\section{Optical energy of a linear photoconductive switch}

\subsection{Model and conventions}

A semi-insulating GaAs gap of length $L$ is held at a fixed voltage $V=FL$ with uniform field $F$. A light pulse of energy $E_{\mathrm{opt}}$ and photon energy $h\nu$ generates $N$ electron--hole pairs, spread uniformly along $L$. A fraction $R$ of the light is reflected, all entering light is absorbed, and each absorbed photon yields $\eta$ pairs on average. The pulse is short compared with the carrier lifetime and transit times, so recombination and sweep-out are left out. Dark current and carrier multiplication are set to zero. Hence
\begin{equation}
N=\frac{\eta(1-R)E_{\mathrm{opt}}}{h\nu}.
\label{eq:pairs}
\end{equation}
With elementary charge $q>0$ and drift speeds $v_n,v_p>0$, the line density $N/L$ carries the current
\begin{equation}
I=\frac{qN}{L}\,(v_n+v_p),\qquad R_{\mathrm{on}}=\frac{V}{I},
\label{eq:current}
\end{equation}
evaluated at the end of the pulse. The assumed velocity law is $v_j=\min(\mu_jF,v_s)$, with low-field mobilities $\mu_j$ and a common saturation speed $v_s$.

The conditions are $L=5$~mm, $F=3$~kV/cm, a target $R_{\mathrm{on}}=10~\Omega$ and a wavelength of 800~nm. The photon energy, 1.55~eV, exceeds the GaAs gap of 1.42~eV at 300~K (compiled value, Wing 2021). Assumed parameters are $\mu_n=8000$ and $\mu_p=400$~cm$^2$/(V\,s), $v_s=100$~km/s, $\eta=1$, $R=0.3$ and a lock-on field of 5~kV/cm, which lies above $F$.

\subsection{Wrong attempt: low-field mobility throughout}

\textbf{This derivation is wrong.} It sets
\begin{equation}
v_n=\mu_nF,\qquad v_p=\mu_pF
\label{eq:faulty}
\end{equation}
and obtains from \eqref{eq:pairs} and \eqref{eq:current}
\begin{equation}
E_{\mathrm{wrong}}=\frac{h\nu L^2}{q\eta(1-R)(\mu_n+\mu_p)R_{\mathrm{on}}}
=6.59~\mu\mathrm{J}.
\label{eq:wrong}
\end{equation}

\subsection{Symptom and faulty line}

The target resistance requires $I=V/R_{\mathrm{on}}=150$~A. The pairs generated by $E_{\mathrm{wrong}}$ carry at most $2qNv_s/L=119$~A, even with both carrier types at the speed limit. The pulse therefore cannot reach the target.

The faulty line is the electron part of \eqref{eq:faulty}. It gives $\mu_nF=240$~km/s, above $v_s$. The hole part stands, since $\mu_pF=12$~km/s is below $v_s$.

\subsection{Mended derivation}

For $v_s/\mu_n\le F\le v_s/\mu_p$, the velocity law gives $v_n=v_s$ and $v_p=\mu_pF$. Equation~\eqref{eq:current} becomes
\begin{equation}
R_{\mathrm{on}}=\frac{FL^2}{qN(v_s+\mu_pF)}.
\end{equation}
Solving for $N$ and inserting \eqref{eq:pairs} yields
\begin{equation}
E_{\mathrm{opt}}=\frac{h\nu L^2}{q\eta(1-R)\left(v_s/F+\mu_p\right)R_{\mathrm{on}}}
=14.8~\mu\mathrm{J}.
\label{eq:right}
\end{equation}
The ratio $v_s/F$ replaces $\mu_n$. At $F=v_s/\mu_n$ the two agree, and \eqref{eq:right} joins the low-field formula \eqref{eq:wrong}, which holds for $F\le v_s/\mu_n=1.25$~kV/cm when $\mu_p\le\mu_n$.

The optical energy required by the assumed velocity law is compared with the low-field formula \eqref{eq:wrong} as $F$ varies, with $L=5$~mm, $R_{\mathrm{on}}=10~\Omega$ and the other parameters held fixed. The curves coincide up to $F=v_s/\mu_n$; above this field the low-field formula stays constant, while the required energy rises.

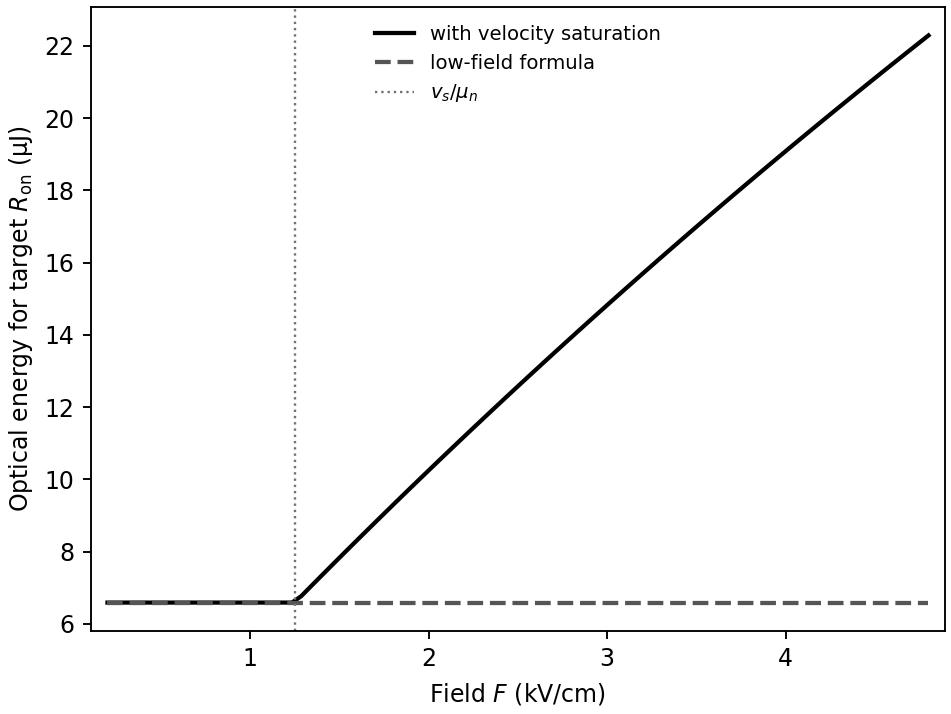

\subsection{Size of the error}

At the stated field,
\begin{equation}
\frac{E_{\mathrm{opt}}}{E_{\mathrm{wrong}}}
=\frac{\mu_n+\mu_p}{v_s/F+\mu_p}=2.25.
\end{equation}
The wrong attempt underestimates the model's required energy by 55.6\%. At fixed $F$, resistance varies as $1/E_{\mathrm{opt}}$, so a pulse of energy $E_{\mathrm{wrong}}$ leaves the switch at 22.5~$\Omega$ instead of 10~$\Omega$.